# Optical invariant for ligand removal from a hybrid alumina film

## Result

A hybrid film of thickness $h_0$ and refractive index $n_0$ loses its organic ligands and becomes a porous alumina film of thickness $h_1$ and index $n_1$. For any film of thickness $h$ and index $n$ define

$$q(n)=\frac{n^2-1}{n^2+2},\qquad Q=h\,q(n).$$

The quantity $Q$ is a length. The indices 0 and 1 mark the film before and after removal, and $q_{ox}=q(n_{ox})$ belongs to dense, pore-free alumina of index $n_{ox}$. Under the premises listed below, the following statements hold.

1. **Additivity.** $Q$ is the total polarizability per substrate area divided by $3\varepsilon_0$. It does not change when a film becomes thinner or thicker at fixed content.
2. **Ligand removal.** If the amount of oxide per area is unchanged, then
$$3\varepsilon_0\,(Q_0-Q_1)=A_{org},$$
where $A_{org}$ is the organic polarizability removed per area.
3. **Porosity.** If the pores are empty, their volume fraction is
$$\varphi=1-\frac{Q_1}{h_1q_{ox}}=\frac{3\,(n_{ox}^2-n_1^2)}{(n_1^2+2)(n_{ox}^2-1)}.$$
4. **Oxide balance.** If a fraction $\lambda$ of the oxide is lost, $Q_0-Q_1$ contains the additional term $\lambda Q_{ox,0}$, where $Q_{ox,0}$ is the oxide share of $Q_0$. The two optical readings do not separate this term from the organic one. An independent count of aluminium in the hybrid film does.

If no oxide is lost, the invariant of ligand removal is thus the oxide share of $Q$. The total $Q$ then drops by the organic share, and it stays constant in a later collapse of the emptied film without oxide loss.

## Premises and conventions

SI units are used. A polarizability $\alpha$ relates the induced dipole moment to the local field by $p=\alpha E_{loc}$. The corresponding polarizability volume is $\alpha'=\alpha/(4\pi\varepsilon_0)$.

**P1. Film optics.** Each film is homogeneous, isotropic, non-magnetic and free of absorption at the wavelength used. All indices refer to this one wavelength, are real and exceed 1.

**P2. Linear units.** The film consists of polarizable units of kinds $i$, with number densities $N_i$ and polarizabilities $\alpha_i$.

**P3. Lorentz field.** Around each unit a sphere can be drawn that is small compared with the wavelength and large compared with the pores and the distances between units. Outside it the polarization counts as a uniform continuum. The fields of the other units inside the sphere cancel at its centre.

**P4. Oxide units.** The oxide is counted in units AlO$_{3/2}$, one per aluminium atom. Each has the polarizability $\alpha_{ox}$, which is the same in the dense reference oxide and in the porous film.

**P5. Complete removal.** The treated film contains oxide units and empty pores, with no organic residue and no adsorbate.

**P6. Fixed area.** The film stays attached to its substrate and changes its thickness without changing its lateral area.

Conservation of the oxide is not among these premises. It is a separate condition, named wherever it is used.

## Proof

### Step 1: the local field

Let the polarization $P$ point along $z$, and let $E$ be the macroscopic field in the film. The field at a chosen unit is the sum of $E$, the field of the bound charge on the wall of the sphere in P3, and the field of the units inside the sphere. The last part vanishes by P3.

The outward normal of the surrounding medium points into the sphere. At polar angle $\theta$ the wall therefore carries the surface charge density $\sigma=-P\cos\theta$. By Coulomb's law, a wall element $dA=R^2\sin\theta\,d\theta\,d\phi$ at distance $R$ from the centre contributes

$$dE_z=-\frac{\sigma\cos\theta\,dA}{4\pi\varepsilon_0R^2}
=\frac{P\cos^2\theta\,\sin\theta\,d\theta\,d\phi}{4\pi\varepsilon_0}.$$

The components perpendicular to $z$ cancel on integration over the azimuth $\phi$. The azimuth integral of $dE_z$ gives $2\pi$, and the polar integral is

$$\int_0^\pi\cos^2\theta\sin\theta\,d\theta=\frac23.$$

The wall field is thus $P/(3\varepsilon_0)$, independent of $R$, and

$$E_{loc}=E+\frac{P}{3\varepsilon_0}.$$

### Step 2: from the local field to the index

The polarization is the dipole moment per volume, so P2 gives $P=\sum_iN_i\alpha_iE_{loc}$. With the abbreviation

$$S=\frac{1}{3\varepsilon_0}\sum_iN_i\alpha_i$$

this becomes

$$P=3\varepsilon_0S\left(E+\frac{P}{3\varepsilon_0}\right),
\qquad\text{hence}\qquad P(1-S)=3\varepsilon_0SE.$$

For a non-zero field $E$ the value $S=1$ is excluded, since it would require $E=0$. In a non-magnetic medium $P=\varepsilon_0(n^2-1)E$. Insertion and division by $\varepsilon_0E$ give

$$(n^2-1)(1-S)=3S.$$

Collecting the terms with $S$ on one side yields $n^2-1=S(n^2+2)$, that is

$$q(n)=\frac{n^2-1}{n^2+2}=\frac{1}{3\varepsilon_0}\sum_iN_i\alpha_i.$$

This is the Lorentz-Lorenz relation. Solved for the index it reads

$$n=\sqrt{\frac{1+2q}{1-q}}.$$

The positive root applies because $n>1$. The definition of $q$ also gives $0<q<1$ for every $n>1$, so the denominator is positive. Finally,

$$\frac{dq}{dn}=\frac{2n(n^2+2)-2n(n^2-1)}{(n^2+2)^2}=\frac{6n}{(n^2+2)^2}>0,$$

so a larger $q$ means a larger index.

### Step 3: from volume to area

A film of thickness $h$ holds $\Gamma_i=N_ih$ units of kind $i$ per substrate area. Multiplication of the Lorentz-Lorenz relation by $h$ gives

$$Q=hq=\frac{1}{3\varepsilon_0}\sum_i\Gamma_i\alpha_i .$$

The thickness has disappeared from the right-hand side. By P6 the areal numbers $\Gamma_i$ change when units enter or leave the film, and a mere change of thickness leaves them alone. This proves statement 1.

Two other products of thickness and index lack this property. At fixed $Q$ the thickness is $h=Q/q$. The excess optical path is then

$$h(n-1)=Q\,\frac{n^2+2}{n+1},\qquad
\frac{d}{dn}\frac{n^2+2}{n+1}=\frac{n^2+2n-2}{(n+1)^2}.$$

For $n>1$ the numerator is positive, so the excess path grows when the film is compressed. The optical thickness behaves in the opposite way:

$$hn=Q\,\frac{n(n^2+2)}{n^2-1},\qquad
\frac{d}{dn}\frac{n(n^2+2)}{n^2-1}=\frac{n^2(n^2-5)-2}{(n^2-1)^2}.$$

For $1<n^2\le5$ this derivative is negative, so compression reduces the optical thickness. A change of either product is therefore no proof that matter has been gained or lost.

### Step 4: the oxide share and the organic share

The division of a hybrid network into oxide and organic parts needs a rule, because the oxygen atoms link the two. The rule used here follows the end product. Every aluminium atom is assigned one unit AlO$_{3/2}$ with polarizability $\alpha_{ox}$. Everything else in the polarizability of the hybrid film is called organic:

$$A_{org}=\sum_i\Gamma_{i,0}\alpha_i-\Gamma_{ox,0}\,\alpha_{ox}.$$

For a network of composition Al$_2$(OC$_2$H$_4$O)$_3$ the atoms are divided as

$$\mathrm{Al_2(OC_2H_4O)_3}=2\,\mathrm{AlO_{3/2}}+3\,\mathrm{C_2H_4O}.$$

Both sides contain two Al, six O, six C and twelve H atoms. The organic share is then $3/2$ units C$_2$H$_4$O per aluminium atom. This equation is a balance of atoms and makes no claim about the molecules that leave the film. If aluminium and its oxygen neighbours respond differently in the hybrid and in the oxide, the difference is contained in $A_{org}$ by definition.

With $Q_{ox,0}=\Gamma_{ox,0}\alpha_{ox}/(3\varepsilon_0)$ and $Q_{org}=A_{org}/(3\varepsilon_0)$, Step 3 gives

$$Q_0=Q_{ox,0}+Q_{org}.$$

After complete removal, P5 leaves the oxide term:

$$Q_1=\frac{\Gamma_{ox,1}\alpha_{ox}}{3\varepsilon_0}=(1-\lambda)\,Q_{ox,0},
\qquad \lambda=1-\frac{\Gamma_{ox,1}}{\Gamma_{ox,0}}.$$

Subtraction yields

$$Q_0-Q_1=Q_{org}+\lambda Q_{ox,0}.$$

For conserved oxide, $\lambda=0$, and multiplication by $3\varepsilon_0$ gives statement 2. Expressed as a polarizability volume per area, the removed organic part is

$$\frac{A_{org}}{4\pi\varepsilon_0}=\frac{3\,(Q_0-Q_1)}{4\pi}.$$

If each organic unit has the excess polarizability volume $\alpha'_{org}$, the number of units removed per area is

$$\Gamma_{org}=\frac{3\,(Q_0-Q_1)}{4\pi\,\alpha'_{org}}.$$

The same balance tells whether ligand removal lowers the index. Since $q$ increases with $n$, the condition $n_1<n_0$ is equivalent to $Q_1/h_1<Q_0/h_0$, or

$$\frac{Q_1}{Q_0}<\frac{h_1}{h_0}.$$

The film must lose a larger fraction of its polarizability than of its thickness.

### Step 5: porosity

Let the dense reference oxide contain $\nu_{ox}$ units AlO$_{3/2}$ per volume. The Lorentz-Lorenz relation applied to it reads

$$q_{ox}=\frac{\nu_{ox}\alpha_{ox}}{3\varepsilon_0}.$$

The oxide in the porous film, packed as densely as the reference, would form a layer of thickness $d=\Gamma_{ox,1}/\nu_{ox}$. Division of $Q_1$ by $q_{ox}$ removes the polarizability, which is the same in both by P4:

$$\frac{Q_1}{q_{ox}}=\frac{\Gamma_{ox,1}\alpha_{ox}}{\nu_{ox}\alpha_{ox}}=d.$$

The porosity is defined as the part of the film volume that this dense layer does not fill, $\varphi=1-d/h_1$. Hence

$$\varphi=1-\frac{Q_1}{h_1q_{ox}}=1-\frac{q(n_1)}{q_{ox}}.$$

To obtain the explicit form, put both terms over the common denominator $(n_1^2+2)(n_{ox}^2-1)$. The numerator is

$$(n_1^2+2)(n_{ox}^2-1)-(n_1^2-1)(n_{ox}^2+2)=3n_{ox}^2-3n_1^2,$$

because the products $n_1^2n_{ox}^2$ and the constants cancel. This proves statement 3.

The thickness $h_1$ cancels in $\varphi$, so the porosity follows from the two indices. It describes the oxide that is present and carries no information about oxide that has left. A film that loses oxide and thickness in the same proportion keeps its $n_1$ and its $\varphi$, while its $Q_1$ falls.

The condition of empty pores matters for the sign of an error. Suppose that P5 is relaxed and the pores are filled with a medium of Lorentz-Lorenz value $q_f$, where $0<q_f<q_{ox}$. Additivity then gives $q(n_1)=(1-\varphi)q_{ox}+\varphi q_f$. The formula for empty pores would return

$$1-\frac{(1-\varphi)q_{ox}+\varphi q_f}{q_{ox}}=\varphi\left(1-\frac{q_f}{q_{ox}}\right),$$

which is smaller than the true porosity.

### Step 6: the test for oxide loss

The equation $Q_0-Q_1=Q_{org}+\lambda Q_{ox,0}$ has two unknown contributions on its right-hand side. For a given difference, a larger $\lambda$ can be offset by a smaller $Q_{org}$. The optical data by themselves thus leave $\lambda$ open.

Let the areal number of aluminium atoms in the hybrid film, $\Gamma_{Al,0}$, be known from an independent reading. One oxide unit is assigned to each aluminium atom, so $\Gamma_{ox,0}=\Gamma_{Al,0}$. From Step 5, $\Gamma_{ox,1}=\nu_{ox}Q_1/q_{ox}$. The retained oxide fraction is therefore

$$r=1-\lambda=\frac{\nu_{ox}\,Q_1}{q_{ox}\,\Gamma_{Al,0}}.$$

Conservation of the oxide means $r=1$. This proves statement 4.

The readings $h_1$ and $n_1$ carry errors. Let their magnitudes be at most $\delta h$ and $\delta n$, and let the other quantities in $r$ be taken as known. Differentiation of $\ln Q_1=\ln h_1+\ln q(n_1)$, with $dq/dn$ from Step 2, gives to first order the bound

$$\epsilon=\frac{\delta h}{h_1}+\frac{6n_1\,\delta n}{(n_1^2-1)(n_1^2+2)}$$

for the relative error of $Q_1$. Since $r$ is proportional to $Q_1$, the same bound applies to $r$. The data agree with conserved oxide if 1 lies between $r(1-\epsilon)$ and $r(1+\epsilon)$.

### Step 7: collapse of the emptied film

Let the porous film shrink further, from $h_1$ to $h_2$, without losing oxide. Then $Q$ keeps the value $Q_1$, and $q(n_2)=Q_1/h_2$. The inverse relation of Step 2 gives

$$n_2=\sqrt{\frac{h_2+2Q_1}{h_2-Q_1}},\qquad \varphi_2=1-\frac{Q_1}{h_2q_{ox}}.$$

The porosity reaches zero at $h_2=Q_1/q_{ox}=d$, where $q(n_2)=q_{ox}$ and so $n_2=n_{ox}$. For $h_2\ge d$ the denominator $h_2-Q_1$ is positive, since $q_{ox}<1$ implies $d>Q_1$. The formula thus covers the whole path from the porous film to the dense one.

## Numerical illustration: a low-index alumina coating

A model hybrid film of composition Al$_2$(OC$_2$H$_4$O)$_3$ is converted into a porous alumina coating. The readings are given data of the exercise. The properties of the dense oxide and of the organic unit are assumed parameters, so the results are those of the model.

| Quantity | Value | Status |
|---|---:|---|
| Wavelength | 633 nm | given |
| Hybrid thickness $h_0$ | 300 nm | given |
| Hybrid index $n_0$ | 1.50 | given |
| Coating thickness $h_1$ | 120 nm | given |
| Coating index $n_1$ | 1.32 | given |
| Error bound $\delta h$ | 1 nm | given |
| Error bound $\delta n$ | 0.005 | given |
| Aluminium in the hybrid $\Gamma_{Al,0}$ | 2310 nm$^{-2}$ | given |
| Dense-oxide index $n_{ox}$ | 1.65 | assumed |
| Dense-oxide unit density $\nu_{ox}$ | 35 nm$^{-3}$ | assumed |
| Organic polarizability volume $\alpha'_{org}$ | 4.4 Å$^3$ | assumed |

**Invariant.** The Lorentz-Lorenz values are $q(n_0)=$ 0.2941, $q(n_1)=$ 0.1984 and $q_{ox}=$ 0.3647. Multiplication by the thicknesses gives $Q_0=$ 88.24 nm and $Q_1=$ 23.81 nm. The ratio $Q_1/Q_0=$ 0.270 is smaller than $h_1/h_0=$ 0.400, which is the condition of Step 4 for a falling index.

**Porosity.** The oxide in the coating equals a dense layer of $d=$ 65.3 nm. The pores therefore occupy $\varphi=$ 45.6% of the coating.

**Oxide balance.** The retained fraction is $r=$ 0.989, and the error bound is $\epsilon=$ 0.023. The interval from 0.967 to 1.011 contains 1, so the readings agree with ligand removal without oxide loss. Its lower end still admits a loss of 3.3%.

**Removed organic part.** With the oxide taken as unchanged, $Q_0-Q_1=$ 64.4 nm. This corresponds to a polarizability volume per area of 15.4 nm$^3$ per nm$^2$ and to $\Gamma_{org}=$ 3500 nm$^{-2}$. Per aluminium atom of the hybrid this makes 1.51 organic units, against $3/2$ in the model composition. If the nominal deficit $1-r$ were a real oxide loss, it would account for 0.27 nm of the difference $Q_0-Q_1$.

**Use as a coating.** The optical thickness $n_1h_1$ is 158.4 nm, and a quarter of the wavelength is 158.2 nm. Let a later heat treatment shrink the coating to a given thickness of 110 nm without oxide loss. Step 7 then predicts an index of 1.352 and a porosity of 40.7%. The optical thickness falls to 148.7 nm, while $Q$ remains 23.81 nm.

Step 3 compares three products of thickness and index, which are plotted here for the collapse of the coating from $h_1=$ 120 nm and $n_1=$ 1.32 without oxide loss, each divided by its value at $h_1$. As the film becomes thinner, from right to left, the optical thickness falls and the excess path grows, while $Q$ stays constant.

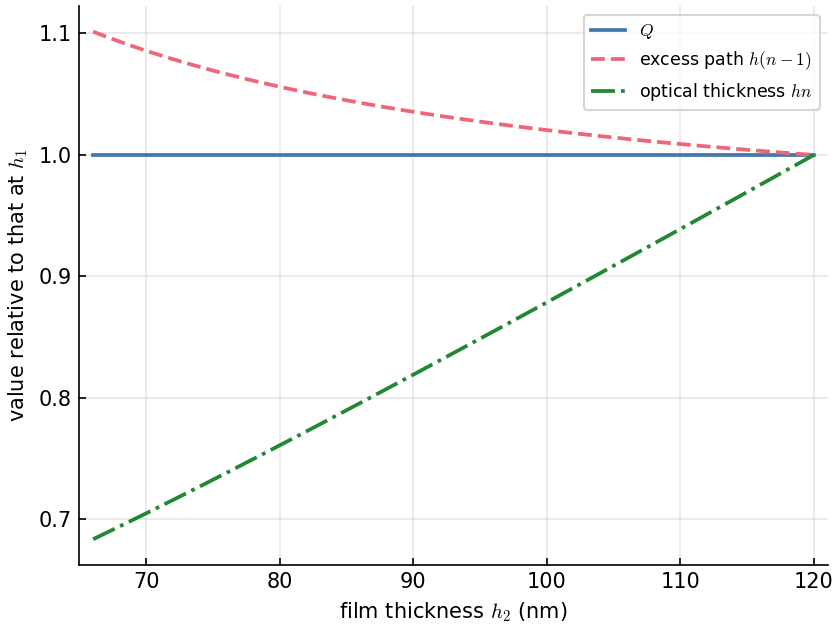

